# How does the best level spacing for splitting respond when my boron channelling problem changes?

**Question**

I use Monte Carlo to estimate the probability $P=$ 10⁻⁴ that a B ion implanted into Si channels beyond a target depth. I use fixed-effort splitting: planes divide the depth into $m$ levels, and in each level I run the same number $n$ of trials, restarted from the ions that crossed the preceding plane. What happens to the best $m$, and to the cost of a given relative error, if I

1. move the target depth,
2. halve or double the number of levels,
3. shorten the dechannelling length without moving the planes,
4. tilt the beam so that fewer ions enter a channel,
5. pay for the path followed as well as for each trial?

I would like to predict the sign and size of each effect before rerunning anything.

**Answer**

All five responses follow from one function, the product of relative variance and work.

## The model and its optimum

Let every ion start in a channel, leave it at a constant rate $1/\lambda$ per unit depth, and then be dropped. The probability of reaching depth $z$ is $P=e^{-L}$ with $L=z/\lambda$. With an assumed $\lambda=$ 50 nm, your target lies at 461 nm. All results below belong to this model. Survival has no memory, so the levels are independent. Until change 5, every trial costs the same, $c_0$.

Level $k$ has crossing probability $p_k$, estimated by the surviving fraction $\hat p_k$ of its $n$ trials. The binomial distribution gives $\langle\hat p_k\rangle=p_k$ and $\langle\hat p_k^2\rangle=p_k^2[1+(1-p_k)/(np_k)]$. By independence the product of the $\hat p_k$ is an unbiased estimate of $P$, with relative variance

$$v=\prod_{k=1}^m\left(1+\frac{1-p_k}{np_k}\right)-1 .$$

With $x=\sum_k(1-p_k)/(np_k)$, this obeys $x\le v\le e^x-1$, so $v/x\to1$ at large $n$. The work is $W=mnc_0$. Define

$$G=\lim_{n\to\infty}\frac{vW}{c_0}=m\sum_{k=1}^m\left(\frac1{p_k}-1\right). \tag{1}$$

A small relative variance $v$ then costs $G/v$ trials. At fixed $m$ and $P$, the inequality of arithmetic and geometric means makes (1) least for equal levels, $p_k=p=P^{1/m}$. Put $u=-\ln p=L/m$:

$$G=m^2\,\frac{1-p}{p}=L^2f(u),\qquad f(u)=\frac{e^u-1}{u^2}. \tag{2}$$

The derivative $f'=e^u[u-2(1-e^{-u})]/u^3$ has the sign of its bracket. That bracket is convex, vanishes at $u=0$ and starts with slope $-1$, so it has one positive root, the minimum of $f$:

$$-\ln p_*=2(1-p_*). \tag{3}$$

Hence $p_*=$ 0.203 and $u_*=$ 1.59. The ideal number of levels is $m_*=$ 0.63 $|\ln P|$, and the least cost is $G_*=$ 1.54 $(\ln P)^2$. The best whole number of levels is one of the two neighbours of $m_*$.

For your tail $m_*=$ 5.78, and the best choice is $m_0=$ 6, with $p_0=$ 0.215 and planes 76.8 nm apart. The reference cost is $G_0=$ 131, lower by a factor of 76.3 than the unsplit value $1/P-1$. A relative standard deviation of 2% takes 3.28 × 10⁵ trials, and at that effort $v$ exceeds $x$ by at most 0.020%.

## 1. Moving the target depth

**Reasoning.** Equation (3) does not contain $P$. The ideal spacing $\lambda u_*$ therefore stays put, and a deeper target needs more planes in proportion to $L$. Each added level adds both variance and work, so the cost grows as $L^2$. For $P=$ 10⁻³ and $P=$ 10⁻⁷, the predicted cost ratios are 0.562 and 3.06.

**Calculation.** The best whole numbers of levels are 4 and 10. Equation (2) gives $G=$ 74.0 and 401, or 0.564 and 3.06 times $G_0$.

## 2. Halving or doubling the number of levels

**Reasoning.** Both changes leave the minimum, so both raise the cost. For the size, use $y=\ln(u/u_*)=\ln(m_*/m)$ and $s=u/(1-e^{-u})$. Then

$$\frac{d\ln f}{dy}=s-2,\qquad \frac{ds}{dy}=s-s^2p,\qquad \frac{dp}{dy}=-up .$$

At the optimum $s=2$ and $u=2(1-p_*)$, so to third order

$$\ln\frac{G}{G_*}\simeq\frac{\kappa_2}{2}y^2+\frac{\kappa_3}{6}y^3, \tag{4}$$

with $\kappa_2=2-4p_*=$ 1.19 and $\kappa_3=2-4p_*+8p_*^2=$ 1.52. Since $\kappa_3>0$, too few levels ($y>0$) cost more than too many by the same factor. Subtracting the value of (4) at $m_0$ predicts cost ratios of 1.39 for halving and 1.24 for doubling.

**Calculation.** With 3 levels, $p=$ 0.0464 and $G/G_0=$ 1.41. With 12 levels, $p=$ 0.464 and $G/G_0=$ 1.27. Halving is the more expensive mistake.

## 3. A shorter dechannelling length, planes fixed

**Reasoning.** Lower $\lambda$ to an assumed 40 nm. Both $L$ and $u$ grow by the factor $r=$ 1.25, and $P$ falls to 1.0 × 10⁻⁵. In (2) the factor $L^2$ grows by $r^2$, while $f$ is stationary at $u_*$. The cost should thus rise by about $r^2=$ 1.56, and the gain from moving the planes is of second order in $y$.

**Calculation.** With the old planes, $p=$ 0.147 and $G/G_0=$ 1.60. The best new choice, 7 levels, gives 1.56, a saving of 2.1%.

## 4. Fewer ions entering a channel

**Reasoning.** Restore the original $\lambda$. Represent the tilt by an assumed entry fraction $a=$ 0.25, with the other ions dropped at the surface. Now $P=$ 2.5 × 10⁻⁵, and the whole change falls on the first level, where $p_1=ap_0$. That level carried a share $1/m_0$ of the variance, and its term in (1) grows by $(1/a-p_0)/(1-p_0)>1/a$. With the planes fixed, the cost ratio must therefore exceed $(m_0-1+1/a)/m_0=$ 1.50.

The crossing probability of the first level cannot exceed $a$, so equal levels at $p_*$ require $a\ge p_*$, which holds here. With the levels made equal again, the $L^2$ law then applies with $L$ replaced by $L+\ln(1/a)$. It predicts the smaller ratio 1.32.

**Calculation.** For fixed planes, (1) gives

$$G=G_0+\frac{m_0}{p_0}\left(\frac1a-1\right),$$

or $G/G_0=$ 1.64. The best equal division has 7 levels with $p=$ 0.220, which can be realised because $p<a$. The first plane goes to $\lambda\ln(a/p)=$ 6.38 nm and the others follow at intervals of $\lambda\ln(1/p)=$ 75.7 nm. Then $G/G_0=$ 1.32. Moving the planes saves 19%, more than in change 3, where the levels had remained equal.

## 5. Paying for the path

**Reasoning.** Return to the original beam. A constant factor in the cost of every trial multiplies $G$ and leaves (3) unchanged, but a cost that depends on the spacing moves the optimum. The mean path of a trial is

$$\int_0^{\lambda u}e^{-z/\lambda}\,dz=\lambda(1-p).$$

If following an ion over one length $\lambda$ costs an extra $bc_0$, the mean cost per trial is $c_0[1+b(1-p)]$. Using the mean work,

$$G=L^2f(u)\,[1+b(1-e^{-u})]=L^2\left[f(u)+2b\,\frac{\cosh u-1}{u^2}\right]. \tag{5}$$

The power series of both terms show that they are convex for $u>0$, so there is one minimum. It satisfies

$$s-2+g=0,\qquad g=\frac{bup}{1+b(1-p)}. \tag{6}$$

Since $g>0$, the minimum has $s<2$: thinner levels, more of them, and a higher crossing probability. Setting $s-2\simeq\kappa_2y$ and holding $g$ at its value for $u_*$ gives $y\simeq-g/\kappa_2$. For an assumed $b=$ 1, this predicts $p\approx$ 0.254 and $m\approx$ 6.73. The cost should rise by about $1+b(1-p_*)=$ 1.80.

**Calculation.** The root of (6) is $p=$ 0.269, or $m=$ 7.02. With the best whole number, 7 levels, (5) gives $G/G_0=$ 1.77.

## The responses side by side

| Change | Levels | Predicted $G/G_0$ | Calculated $G/G_0$ |
|---|---|---|---|
| Shallower target | 4 | 0.562 | 0.564 |
| Deeper target | 10 | 3.06 | 3.06 |
| Levels halved | 3 | 1.39 | 1.41 |
| Levels doubled | 12 | 1.24 | 1.27 |
| Shorter $\lambda$, planes fixed | 6 | 1.56 | 1.60 |
| Tilt, planes fixed | 6 | above 1.50 | 1.64 |
| Tilt, equal levels | 7 | 1.32 | 1.32 |
| Path cost added | 7 | 1.80 | 1.77 |

For independent, equal levels at large $n$, changes in the tail shift the ideal number of levels through $|\ln P|$ and leave the ideal crossing probability at $p_*$, provided the entry fraction $a$ is at least $p_*$. A cost per trial that grows with the level thickness raises the best crossing probability itself.

The number $m$ of equal levels is varied continuously in the figure, which shows the cost $G/G_0$ for the reference case ($P=$ 10⁻⁴, $\lambda=$ 50 nm) and for changes 1, 3 and 5, each made alone. On these logarithmic axes, moving the target (to $P=$ 10⁻³ or 10⁻⁷) or shortening $\lambda$ (to 40 nm) slides the curve without changing its shape, with $m_*\propto L$ and $G_*\propto L^2$, whereas the path cost ($b=$ 1) raises it and moves its minimum to more levels at the same $L$. Every minimum is broad, and the cost climbs faster on the side of too few levels.

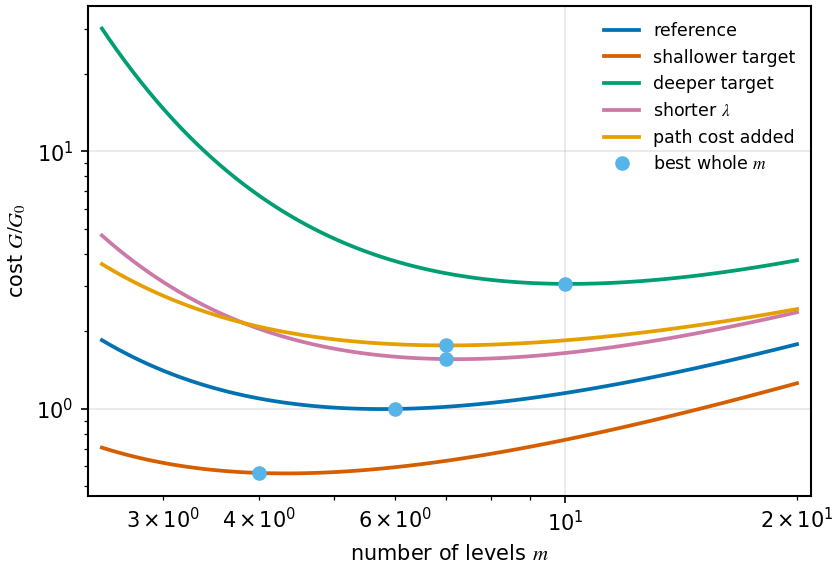

